# Reaction-layer flux of a gas-phase intermediate: limits and scaling

## Model and solution

An intermediate formed from TEOS in the gas is produced above a growing oxide film, is lost in the gas, and reacts at the film. Let $z$ be the height above the film and $n(z)$ the number density of the intermediate. The premises are:

- a steady state that is uniform along the wafer, with no gas flow along $z$;
- uniform generation $G$ per volume and time, first-order loss with rate constant $k$, and uniform diffusivity $D$;
- a surface reaction that consumes $h\,n(0)$ molecules per area and time, where $h$ is a velocity;
- a gas that extends to $z\to\infty$, where $n$ stays bounded. A finite gap is treated below.

The flux $J$ is counted positive toward the film. The balance in the gas and the condition at the film are

$$D\,n''-k\,n+G=0,\qquad J=D\,n'(0)=h\,n(0).$$

With $L=\sqrt{D/k}$, the bounded solutions are $n=(G/k)\left(1-A\,e^{-z/L}\right)$. The surface condition gives $DA/L=h(1-A)$, hence

$$A=\frac{\beta}{1+\beta},\qquad \beta=\frac{hL}{D}=\frac{h}{\sqrt{kD}}.$$

The flux is therefore

$$J=\frac{h\,G/k}{1+hL/D}=G L\,\frac{\beta}{1+\beta}.$$

Integrating the gas balance over $z$ gives $J=\int_0^\infty (G-kn)\,dz$: the film receives what is generated and not lost in the gas. The integrand is $GA\,e^{-z/L}$, so the deficit of gas-phase loss decays over a thickness $L$, that of the reaction layer. For a perfect sink, $h\to\infty$, the flux is $GL$, the generation in a layer of that thickness.

## Dimensional analysis

Count molecules as a dimension $N$ beside length $\ell$ and time $t$. Then

$$[J]=N\ell^{-2}t^{-1},\quad [G]=N\ell^{-3}t^{-1},\quad [k]=t^{-1},\quad [D]=\ell^2t^{-1},\quad [h]=\ell\,t^{-1}.$$

The dimensions of $G$, $k$ and $D$ are independent, so these three serve as units for the other two quantities. The combination with the dimension of $J$ is $G\sqrt{D/k}=GL$, and the one with the dimension of $h$ is $\sqrt{kD}=D/L$. The five quantities thus form two groups, and

$$\frac{J}{GL}=f(\beta).$$

Dimensional analysis leaves $f$ open; the solution supplies $f(\beta)=\beta/(1+\beta)$. The group $\beta$ compares the surface reaction velocity $h$ with the diffusion velocity $D/L$ across the reaction layer.

The reciprocal form separates the two limitations:

$$\frac1J=\frac{k}{hG}+\frac{1}{GL}.$$

The first term belongs to the surface reaction, the second to diffusion through the reaction layer. Their ratio, second to first, is $\beta$.

## The two regimes and their corrections

**Slow surface, $\beta\ll1$.** Expanding $1/(1+\beta)$ gives

$$J=\frac{hG}{k}\left(1-\beta+\dots\right)=\frac{hG}{k}\left(1-\frac{h}{\sqrt{kD}}+\dots\right).$$

The density at the film is close to its remote value $G/k$, and the correction is its depletion by the surface reaction.

**Fast surface, $\beta\gg1$.** Expanding in $1/\beta$ gives

$$J=GL\left(1-\frac1\beta+\dots\right)=G\sqrt{\frac Dk}-\frac{GD}{h}+\dots$$

The leading correction to the flux, $-GD/h$, does not contain $k$.

The errors follow in closed form. The leading term alone exceeds $J$ by the fraction $\beta$ in the slow regime and by $1/\beta$ in the fast regime. With the first correction included, the two-term forms lie below $J$ by the fractions $\beta^2$ and $1/\beta^2$, because

$$\frac{\beta}{1+\beta}-\beta(1-\beta)=\beta^2\,\frac{\beta}{1+\beta},\qquad
\frac{\beta}{1+\beta}-\left(1-\frac1\beta\right)=\frac{1}{\beta^2}\,\frac{\beta}{1+\beta}.$$

## Each parameter in turn

The leading terms $hG/k$ and $GL$ are equal at $\beta=1$, where $J$ is half of either. This defines the crossover. Each line of the table varies one parameter and holds the others fixed.

| Parameter | Small values | Large values | Crossover |
|---|---|---|---|
| $h$ | $\dfrac{hG}{k}\left(1-\dfrac{h}{\sqrt{kD}}\right)$ | $GL\left(1-\dfrac{\sqrt{kD}}{h}\right)$ | $h_*=\sqrt{kD}$ |
| $D$ | $G\sqrt{\dfrac Dk}-\dfrac{GD}{h}$ | $\dfrac{hG}{k}\left(1-\dfrac{h}{\sqrt{kD}}\right)$ | $D_*=\dfrac{h^2}{k}$ |
| $k$ | $G\sqrt{\dfrac Dk}-\dfrac{GD}{h}$ | $\dfrac{hG}{k}\left(1-\dfrac{h}{\sqrt{kD}}\right)$ | $k_*=\dfrac{h^2}{D}$ |
| $G$ | $J\propto G$ | $J\propto G$ | none |

The flux is proportional to $G$ at any $G$ because the equations are linear and $\beta$ does not contain $G$.

If a leading term is to hold within a fraction $\varepsilon<1$ of $J$, then $\beta\le\varepsilon$ or $\beta\ge1/\varepsilon$ is required. The band between these values spans a factor $\varepsilon^{-2}$ in $h$, but $\varepsilon^{-4}$ in $D$ or $k$, since these enter $\beta$ through a square root. For $\varepsilon=1/10$ the factors are $10^2$ and $10^4$.

Inside the band, the local exponents $a_x=\partial\ln J/\partial\ln x$ describe the scaling:

$$a_G=1,\qquad a_h=\frac{1}{1+\beta},\qquad a_D=\frac{\beta}{2(1+\beta)},\qquad a_k=-\frac{2+\beta}{2(1+\beta)}.$$

They satisfy $2a_D+a_h=1$ and $a_k+a_D+a_h=0$, as the dimensions of length and time demand. From the slow to the fast regime, $a_h$ falls from 1 to 0, $a_D$ rises from 0 to $1/2$, and $a_k$ goes from $-1$ to $-1/2$.

## Small loss rate: the gap enters

As $k\to0$ the flux $G\sqrt{D/k}$ grows without bound, because the thickness $L$ of the reaction layer does. A gap of height $H$ removes this divergence. Let the upper plate neither consume nor emit the intermediate, so that $n'(H)=0$. Then

$$n=\frac Gk\left[1-A_H\frac{\cosh\left((H-z)/L\right)}{\cosh(H/L)}\right],\qquad A_H=\frac{h}{h+(D/L)\tanh(H/L)},$$

and the flux $J_H=h\,n(0)$ obeys

$$\frac{1}{J_H}=\frac{k}{hG}+\frac{\coth(H/L)}{GL}.$$

**Thick gap, $H\gg L$.** With $\coth x\simeq1+2e^{-2x}$,

$$J_H\simeq J\left(1-\frac{2\beta}{1+\beta}\,e^{-2H/L}\right).$$

**Thin gap, $H\ll L$.** With $\coth x\simeq1/x+x/3$,

$$\frac{1}{J_H}\simeq\frac{1}{GH}+\frac{k}{hG}+\frac{kH}{3GD}.$$

For $k\to0$ this yields

$$J_H\simeq GH\left(1-\frac{kH}{h}-\frac{kH^2}{3D}\right).$$

All that is generated in the gap reaches the film in the limit. The two corrections are the losses caused by a finite surface reaction velocity and by a finite diffusivity.

The terms $GL$ and $GH$ are equal at $k_H=D/H^2$, and

$$\frac{k_*}{k_H}=\left(\frac{hH}{D}\right)^2.$$

If $hH/D\gg1$, a rising $k$ leads through three regimes: $J_H\simeq GH$ well below $k_H$, $J_H\simeq G\sqrt{D/k}$ between $k_H$ and $k_*$, and $J_H\simeq hG/k$ well above $k_*$. If $hH/D\ll1$, the middle regime is absent, and $GH$ passes into $hG/k$ at $k=h/H$. There $(H/L)^2=hH/D\ll1$, which confirms the use of the thin-gap form.

The gap also changes the limit of large $D$. For $D\to\infty$ at fixed $H$, the thin-gap form gives $J_H\to GH/(1+kH/h)$. This approaches the entry $hG/k$ of the table if $kH\gg h$.

## Pressure

At fixed temperature and composition, Chapman–Enskog theory for a dilute gas gives $D\propto1/p$. Let $G$, $k$ and $h$ be held fixed as $p$ varies. Then $\beta\propto\sqrt p$, and with a reference state $(p_0,D_0)$,

$$J=\frac{hG/k}{1+\sqrt{p/p_*}},\qquad p_*=p_0\,\frac{kD_0}{h^2}.$$

For $p\ll p_*$ the flux tends to $hG/k$, with the leading relative correction $-\sqrt{p/p_*}$. For $p\gg p_*$ it falls as $p^{-1/2}$, with the leading relative correction $-\sqrt{p_*/p}$. The gas counts as unbounded while $L\ll H$, that is, for $p\gg p_H=p_0D_0/(kH^2)$.

## Numbers for an intermediate at 600 Torr

Consider a model intermediate of mass 180 amu at 750 K and 600 Torr, in a gap of 5 mm. The assumed parameters are a diffusivity of 0.3 cm²/s at this pressure, a loss rate constant of 100 s⁻¹, a generation rate of 10¹⁷ cm⁻³ s⁻¹, and a reaction probability $s$ of 10⁻³ per surface collision. The results are those of this model.

For a Maxwellian gas at the film, the collision flux is $n(0)\bar v/4$ with $\bar v=\sqrt{8k_BT/(\pi m)}$, so that $h=s\bar v/4$. This gives:

| Quantity | Value |
|---|---|
| mean speed $\bar v$ | 297 m/s |
| surface reaction velocity $h$ | 7.43 cm/s |
| reaction-layer thickness $L$ | 0.548 mm |
| diffusion velocity $D/L$ | 5.48 cm/s |
| $\beta$ | 1.36 |
| remote density $G/k$ | 1.00 × 10¹⁵ cm⁻³ |
| slow-surface term $hG/k$ | 7.43 × 10¹⁵ cm⁻² s⁻¹ |
| perfect-sink term $GL$ | 5.48 × 10¹⁵ cm⁻² s⁻¹ |
| flux $J$ | 3.15 × 10¹⁵ cm⁻² s⁻¹ |

The flux lies below both leading terms, and $\beta$ lies inside the band from $1/10$ to 10, so neither leading term holds within a tenth of $J$. If each reacting molecule adds one silicon atom to a model film with an assumed 2 × 10²² silicon atoms per cm³, the film grows at the flux divided by this density, which is 1.58 nm/s.

The crossovers, each with the other parameters at their stated values, are:

| Varied parameter | Crossover at $\beta=1$ | Value in the model |
|---|---|---|
| $s$ | 7.38 × 10⁻⁴ | 10⁻³ |
| $D$ | 0.551 cm²/s | 0.3 cm²/s |
| $k$ | 184 s⁻¹ | 100 s⁻¹ |
| $p$ | 326 Torr | 600 Torr |

The local exponents are 0.425 for $h$, 0.288 for $D$ and −0.712 for $k$. The exponent for pressure is $-a_D$, or −0.288.

The gap has $H/L$ equal to 9.13, and it lowers the flux by the fraction 1.36 × 10⁻⁸. Its crossover $k_H$ is at 1.20 s⁻¹, below the model's $k$, and $p_H$ is 7.20 Torr, below the model's pressure.

On logarithmic axes the flux $J_H$ falls ever more steeply as $k$ rises. The plot shows it with the leading terms $GH$, $GL$ and $hG/k$ of the three regimes, at fixed $D$ = 0.3 cm²/s, $h$ = 7.43 cm/s, $G$ = 10¹⁷ cm⁻³ s⁻¹ and $H$ = 5 mm. The flux stays below all three terms, approaching $GH$ well below $k_H$ and $hG/k$ well above $k_*$.

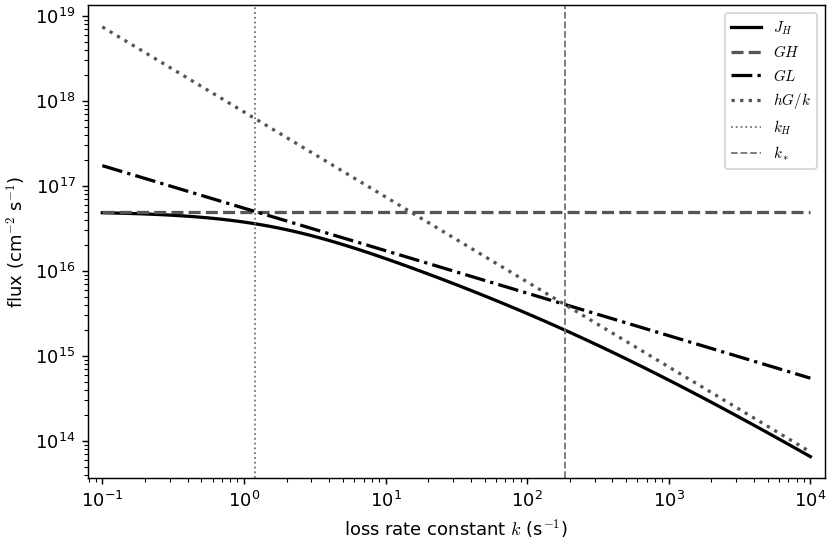

Varying $s$ alone takes the model through both regimes:

| $s$ | $\beta$ | $J/(GL)$ | Two-term form |
|---|---|---|---|
| 10⁻⁵ | 0.0136 | 0.0134 | $\beta(1-\beta)$: 0.0134 |
| 10⁻⁴ | 0.136 | 0.119 | $\beta(1-\beta)$: 0.117 |
| 10⁻³ | 1.36 | 0.575 | $1-1/\beta$: 0.262 |
| 10⁻² | 13.6 | 0.931 | $1-1/\beta$: 0.926 |

In the third row the two-term form misses more than half of the flux, in accord with its relative error $1/\beta^2$. In the other rows the relative error, $\beta^2$ or $1/\beta^2$, is below 2 percent.